# Tilted lead levels and the factorised scattering of the Demkov–Osherov model

## Model and conventions

I take a dot orbital $d$ and two lead orbitals $1$ and $2$, occupied by spinless fermions without interaction, so that $\hat H=\sum_{ab}h_{ab}\,c_a^\dagger c_b$. In the order $(d,1,2)$,

$$h=\begin{pmatrix}\beta t&g_1&g_2\\ g_1&0&0\\ g_2&0&\Delta+\varepsilon\beta t\end{pmatrix}.\tag{1}$$

The diagonal entries are the diabatic levels. The sweep rate $\beta$, the spacing $\Delta$ and the couplings $g_1,g_2$ are positive constants, and the sweep is linear from $t=-\infty$ to $t=+\infty$. I measure energy from level 1, and time from the moment at which the dot passes that level. The number $\varepsilon<1$ is the slope of level 2 in units of the slope of the dot. The Demkov–Osherov model has $\varepsilon=0$, and this is the assumption I examine: **the lead levels are parallel.**

Let $S_{ab}$ be the one-particle amplitude from orbital $b$ at $t=-\infty$ to orbital $a$ at $t=+\infty$, and let $P_{ab}=|S_{ab}|^2$. Phases attached to the incoming and outgoing states drop out of $P$. The Heisenberg equations for the $c_a$ are linear, so a state with definite initial occupations $n_b$ ends with the mean occupations

$$n_a^{\rm out}=\sum_b P_{ab}\,n_b .$$

I follow two preparations, both with level 1 filled and level 2 empty.

- If the dot starts full, unitarity gives $1-n_1^{\rm out}=P_{12}$. This is the probability that the sweep leaves a hole in level 1.
- If the dot starts empty, $n_2^{\rm out}=P_{21}$. This is the probability that the fermion is carried from level 1 to level 2.

My abbreviations are

$$\gamma_j=\frac{g_j}{\sqrt{\hbar\beta}},\qquad \lambda=\frac{\Delta}{\sqrt{\hbar\beta}},\qquad m=1-\varepsilon,\qquad p_j=e^{-2\pi\gamma_j^2},\qquad q_j=1-p_j .$$

By the Landau–Zener formula, $p_j$ is the probability of staying in the same diabatic state at an isolated crossing with coupling $g_j$ and slope difference $\beta$.

## Where the assumption enters

I use the spacing as a second time, $\tau=\Delta$, and ask for a partner $h'$ such that $i\hbar\,\partial_t\psi=h\psi$ and $i\hbar\,\partial_\Delta\psi=h'\psi$ hold together. Equating the mixed derivatives of $\psi$ gives

$$\partial_\Delta h-\partial_t h'-\frac{i}{\hbar}[h,h']=0 .$$

For real symmetric matrices the real and imaginary parts vanish separately:

$$\partial_\Delta h=\partial_t h',\qquad [h,h']=0.\tag{2}$$

The commutator of two fermion bilinears is the bilinear of the matrix commutator, so these conditions carry over to any particle number. At $\varepsilon=0$, multiplying out the matrices shows that they are met by

$$h'=\frac1\beta\begin{pmatrix}0&0&-g_2\\ 0&g_2^2/\Delta&-g_1g_2/\Delta\\ -g_2&-g_1g_2/\Delta&\beta t-\Delta+g_1^2/\Delta\end{pmatrix}.$$

This partner is regular in the half-plane $\Delta>0$, where evolution between two points is therefore independent of the path. I replace the straight path from $(-T,\Delta)$ to $(T,\Delta)$ by three legs: up to a larger spacing $\Delta_1$ at $t=-T$, across to $t=T$, and back down to $\Delta$.

As $T\to\infty$ at fixed $\Delta$ and $\Delta_1$, the entry $h'_{22}$ grows in magnitude like $T$ on the two end legs. The entries that connect orbital 2 to the others stay fixed, so their effect averages to zero, and $h'_{d1}$ vanishes. The end legs thus contribute diagonal phases, and $P$ is independent of $\Delta$.

I can now evaluate $P$ in the limit $\Delta_1\to\infty$, where the crossings at $t=0$ and $t=\Delta_1/\beta$ are isolated. Up to phases, $S$ is the ordered product $S^{(0)}=S_2S_1$, in which $S_j$ is the two-level Landau–Zener matrix of the pair $(d,j)$. Each entry of the product contains at most one route, and

$$P^{(0)}=\begin{pmatrix}p_1p_2&q_1p_2&q_2\\ q_1&p_1&0\\ p_1q_2&q_1q_2&p_2\end{pmatrix}.\tag{3}$$

The transfer probability is $P_{21}=q_1q_2$. The hole probability $P_{12}$ is zero at any spacing and coupling, because the route $2\to d\to1$ would need the two crossings in reverse order.

The parallel levels were used in the second condition of (2). With $\varepsilon\neq0$ the first condition still holds for the same $h'$, but

$$[h,h']=\varepsilon\,t\,g_2\begin{pmatrix}0&0&1\\ 0&0&g_1/\Delta\\ -1&-g_1/\Delta&0\end{pmatrix}.$$

The commutator grows with $|t|$ across the region that the deformation sweeps out, and the step that led to (3) is lost.

## What changes in the level diagram

At $\varepsilon=0$ the diagram has no closed loop and no meeting of uncoupled levels. The two geometric conditions of integrability, zero area for loops of coupled diabatic levels and a true degeneracy where uncoupled levels meet, then hold trivially.

At $\varepsilon\ne0$ the uncoupled levels 1 and 2 meet at

$$t_*=-\frac{\Delta}{\varepsilon\beta}.$$

In the order $(1,d,2)$ the matrix (1) is tridiagonal with nonzero off-diagonal entries. Each eigenvector is then fixed by its first component, so no eigenvalue is degenerate. The meeting at $t_*$ is an avoided crossing, and the second geometric condition fails.

The three diabatic levels also enclose a triangle. Its base along level 1 has length $|t_*|$, and its apex, where the dot meets level 2, lies at the energy $\Delta/m$. I write its area in units of $\hbar$ as

$$\xi^2=\frac{\Delta^2}{2\hbar\beta|\varepsilon|m}=\frac{\lambda^2}{2|\varepsilon|m},\qquad \xi>0.\tag{4}$$

## The correction at weak coupling

My premise in this section is that the amplitudes are taken at their lowest order in the couplings, $\gamma_1\gamma_2$, with $\varepsilon$ and $\lambda$ held fixed. Oscillatory integrals carry a Gaussian convergence factor that is removed at the end.

In the scaled time $x=t\sqrt{\beta/\hbar}$, the diabatic phases are $\Phi_d=x^2/2$, $\Phi_1=0$ and $\Phi_2=\lambda x+\varepsilon x^2/2$. The route $2\to d\to1$ has its second hop at $x$ and its first at $x-u$, with $u>0$. The second-order term of the Dyson series is

$$S_{12}=-\gamma_1\gamma_2\int_0^\infty du\int_{-\infty}^{\infty}dx\;e^{i\varphi},\qquad \varphi=-\frac{x^2}{2}+\frac m2(x-u)^2-\lambda(x-u).$$

The complex conjugate of $S_{21}$ has the same integrand with the hops in the opposite order, that is, with $u<0$. Introducing $b=mu+\lambda$, I collect the phase as

$$\varphi=-\frac{\varepsilon x^2}{2}-bx+\frac{b^2-\lambda^2}{2m}.$$

For $\varepsilon=0$ the integral over $x$ is proportional to $2\pi\delta(b)$. The point $b=0$ lies at $u=-\lambda$, so $P_{12}=0$ and $P_{21}=4\pi^2\gamma_1^2\gamma_2^2$. These are the entries of (3) at lowest order.

For $\varepsilon\neq0$ I complete the square and use $m+\varepsilon=1$:

$$\int_{-\infty}^{\infty}e^{i\varphi}\,dx=\sqrt{\frac{2\pi}{|\varepsilon|}}\;\exp\left[-\frac{i\pi}{4}\operatorname{sgn}\varepsilon-\frac{i\lambda^2}{2m}+\frac{ib^2}{2\varepsilon m}\right].$$

The tilt has replaced the delta function by a chirp in $b$ of width $\sqrt{2|\varepsilon|m}$, which reaches into the region $u>0$. I substitute $du=db/m$ and $b=\sqrt{2|\varepsilon|m}\,v$. The boundary $u=0$ becomes $v=\xi$, with $\xi$ given by (4). For negative $\varepsilon$ the integral over $v$ is complex conjugated, which leaves its modulus unchanged. With

$$G(\xi)=\frac{e^{-i\pi/4}}{\sqrt\pi}\int_\xi^\infty e^{iv^2}dv=\frac12\operatorname{erfc}\!\left(e^{-i\pi/4}\xi\right)$$

and $G(-\infty)=1$, I obtain

$$P_{12}=P_0\,|G(\xi)|^2,\qquad P_{21}=P_0\,|1-G(\xi)|^2,\qquad P_0=\frac{4\pi^2\gamma_1^2\gamma_2^2}{m}.\tag{5}$$

An ordered product of the two dot crossings, with their actual slope differences $\beta$ and $m\beta$, gives $P_{12}=0$ and $P_{21}=P_0$ at this order. The departure from factorisation is therefore contained in $G$, a function of the area of the triangle.

Through $\xi$, the probabilities (5) depend on $\Delta$. A partner whose end legs contribute pure phases would make them independent of $\Delta$. Hence no other choice of $h'$ restores the deformation argument for the tilted model at all small couplings.

To find the first correction at small tilt I integrate by parts:

$$\int_\xi^\infty e^{iv^2}dv=\frac{i\,e^{i\xi^2}}{2\xi}+\int_\xi^\infty\frac{e^{iv^2}}{2iv^2}\,dv .$$

A second integration by parts bounds the modulus of the last integral by $1/(2\xi^3)$. It follows that

$$G(\xi)=\frac{e^{i(\xi^2+\pi/4)}}{2\sqrt\pi\,\xi}\,(1+\theta),\qquad|\theta|\le\frac1{\xi^2}.$$

Inserting this in (5) gives, for $\xi\gg1$,

$$P_{12}=\eta\,\bigl[1+O(\xi^{-2})\bigr],\qquad \eta=\frac{P_0}{4\pi\xi^2}=\frac{2\pi g_1^2g_2^2\,|\varepsilon|}{\hbar\beta\Delta^2},\tag{6}$$

$$\rho\equiv\frac{P_{21}}{P_0}-1=-\frac{\cos(\xi^2+\pi/4)}{\sqrt\pi\,\xi}+O(\xi^{-2}).\tag{7}$$

The forbidden channel opens at order $|\varepsilon|$. The allowed channel changes at order $|\varepsilon|^{1/2}$, because there the new amplitude interferes with one that was already present. The phase of this interference is set by the enclosed area. Neither correction is analytic at $\varepsilon=0$.

The transfer probability oscillates about its factorised value $P_0$ with a slowly shrinking amplitude, while the hole probability falls to zero faster and without oscillating. The figure shows both weak-coupling probabilities (5) in units of $P_0$, where they depend on $\xi$ alone, together with the envelope $1\pm1/(\sqrt\pi\,\xi)$ from (7) and $\eta/P_0=1/(4\pi\xi^2)$ from (6). Parallel levels correspond to $\xi\to\infty$.

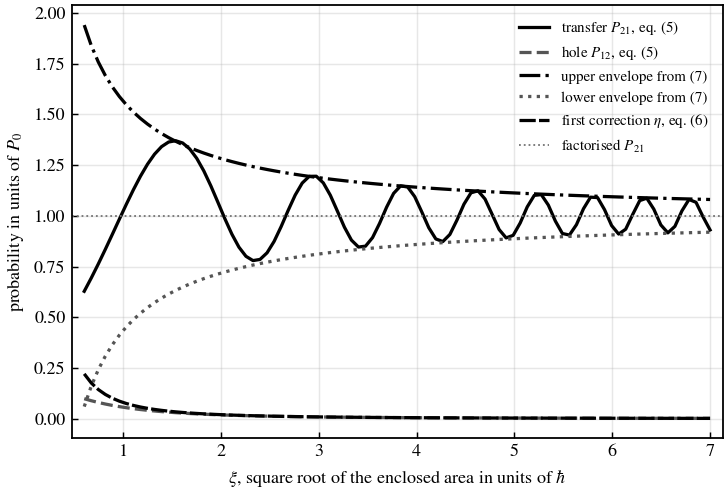

## The correction at finite coupling

Here I keep $\gamma_1$, $\gamma_2$ and $\lambda$ fixed and let $|\varepsilon|\to0$. The crossing at $t_*$ lasts for a time of order $\sqrt{\hbar/(|\varepsilon|\beta)}$, which is the fraction $\sqrt{|\varepsilon|}/\lambda$ of $|t_*|$. I take as a premise that this remote crossing scatters independently of the two dot crossings, and that those keep their matrix $S^{(0)}$.

At $t_*$ the dot lies at the energy $E_d=-\Delta/\varepsilon$. Eliminating it to second order in $g_j/E_d$ adds $-g_jg_k/E_d$ to the lead block of $h$. The diagonal terms $\varepsilon g_j^2/\Delta$ displace the crossing, and the off-diagonal term couples the two lead levels with

$$J=\frac{\varepsilon g_1g_2}{\Delta}.$$

The avoided crossing has the gap $2|J|$ and the slope difference $|\varepsilon|\beta$. Its Landau–Zener exponent is

$$\frac{2\pi J^2}{\hbar|\varepsilon|\beta}=\eta ,$$

the same quantity as in (6). To first order in $|\varepsilon|$ its transition probability is $\eta$, so it acts as a rotation $R$ of the lead orbitals with off-diagonal entries of modulus $\sqrt\eta$.

For $\varepsilon>0$ the remote crossing comes first, and $S=S^{(0)}R$. Since $S^{(0)}_{12}=0$, the two amplitudes are $S_{12}=S^{(0)}_{11}R_{12}$ and $S_{21}=S^{(0)}_{21}R_{11}+S^{(0)}_{22}R_{21}$. Reading the moduli from (3) and keeping the first correction in each channel, I find

$$P_{12}\simeq p_1\eta,\qquad P_{21}\simeq q_1q_2+2\sqrt{q_1q_2\,p_2\,\eta}\,\cos\chi ,\tag{8}$$

where $\chi$ denotes the relative phase of the two routes. For $\varepsilon<0$ the remote crossing comes last, $S=RS^{(0)}$, and $p_1$ and $p_2$ change places in (8).

At weak coupling $p_j\to1$ and $q_j\to2\pi\gamma_j^2$. The hole probability in (8) then tends to $\eta$, and the relative amplitude of the modulation tends to $\sqrt{2|\varepsilon|/\pi}/\lambda$. These agree with (6) and (7) at small tilt, which were derived without the premise of independent crossings.

## Size for a model dot and lead

All parameters in this section are assumed, and the results belong to the model. I take $\beta$ = 15 meV/ns and $\Delta$ = 0.2 meV, so that $\sqrt{\hbar\beta}$ = 0.0994 meV and $\lambda$ = 2.01.

**Weak coupling.** I assume $g_1$ = 0.005 meV and $g_2$ = 0.008 meV. The Landau–Zener exponents $2\pi\gamma_j^2$ are 0.0159 and 0.0407, and parallel levels give the lowest-order transfer probability 6.48 × 10⁻⁴. For three assumed tilts, the table lists $P_{12}$ and $\rho$ from the full expressions (5), next to the first correction $\eta$ and the envelope of (7).

| $\varepsilon$ | $\xi^2$ | $P_{12}$ | $\eta$ | $\rho$ (%) | $1/(\sqrt\pi\,\xi)$ (%) |
|---|---|---|---|---|---|
| 0.001 | 2030 | 2.55 × 10⁻⁸ | 2.55 × 10⁻⁸ | −0.708 | 1.25 |
| 0.01 | 205 | 2.55 × 10⁻⁷ | 2.55 × 10⁻⁷ | 1.49 | 3.94 |
| 0.1 | 22.5 | 2.54 × 10⁻⁶ | 2.55 × 10⁻⁶ | 3.76 | 11.9 |

In each row the envelope, taken as a fraction, exceeds the tilt itself. By (4) and (7), keeping the envelope below a tolerance $r$ requires

$$|\varepsilon|(1-\varepsilon)<\frac{\pi r^2\lambda^2}{2}.$$

For $r$ = 0.01 the right-hand side is 6.36 × 10⁻⁴. The couplings do not appear in this bound, so weakening them further does not reduce the relative error of the factorised result.

**Finite coupling.** I now assume $g_1$ = 0.04 meV and $g_2$ = 0.05 meV, with $|\varepsilon|$ = 0.01. Then $p_1$ = 0.361 and $p_2$ = 0.204, and the factorised transfer probability is $q_1q_2$ = 0.509.

The remote crossing lies at $|t_*|$ = 1.33 ns, when the dot is 20 meV away from the lead levels; the premise of a linear sweep includes this time. Its gap is $2|J|$ = 2.00 × 10⁻⁴ meV, and $\eta$ = 6.36 × 10⁻⁴. Equation (8) gives:

| Sign of the tilt | Hole probability $P_{12}$ | Amplitude of the modulation of $P_{21}$ |
|---|---|---|
| $\varepsilon>0$ | 2.30 × 10⁻⁴ | 0.0162 |
| $\varepsilon<0$ | 1.30 × 10⁻⁴ | 0.0216 |

For either sign the modulation amplitude is larger than the hole probability. Relative to the factorised value $q_1q_2$, it amounts to 3.19 % for a positive tilt and 4.25 % for a negative one.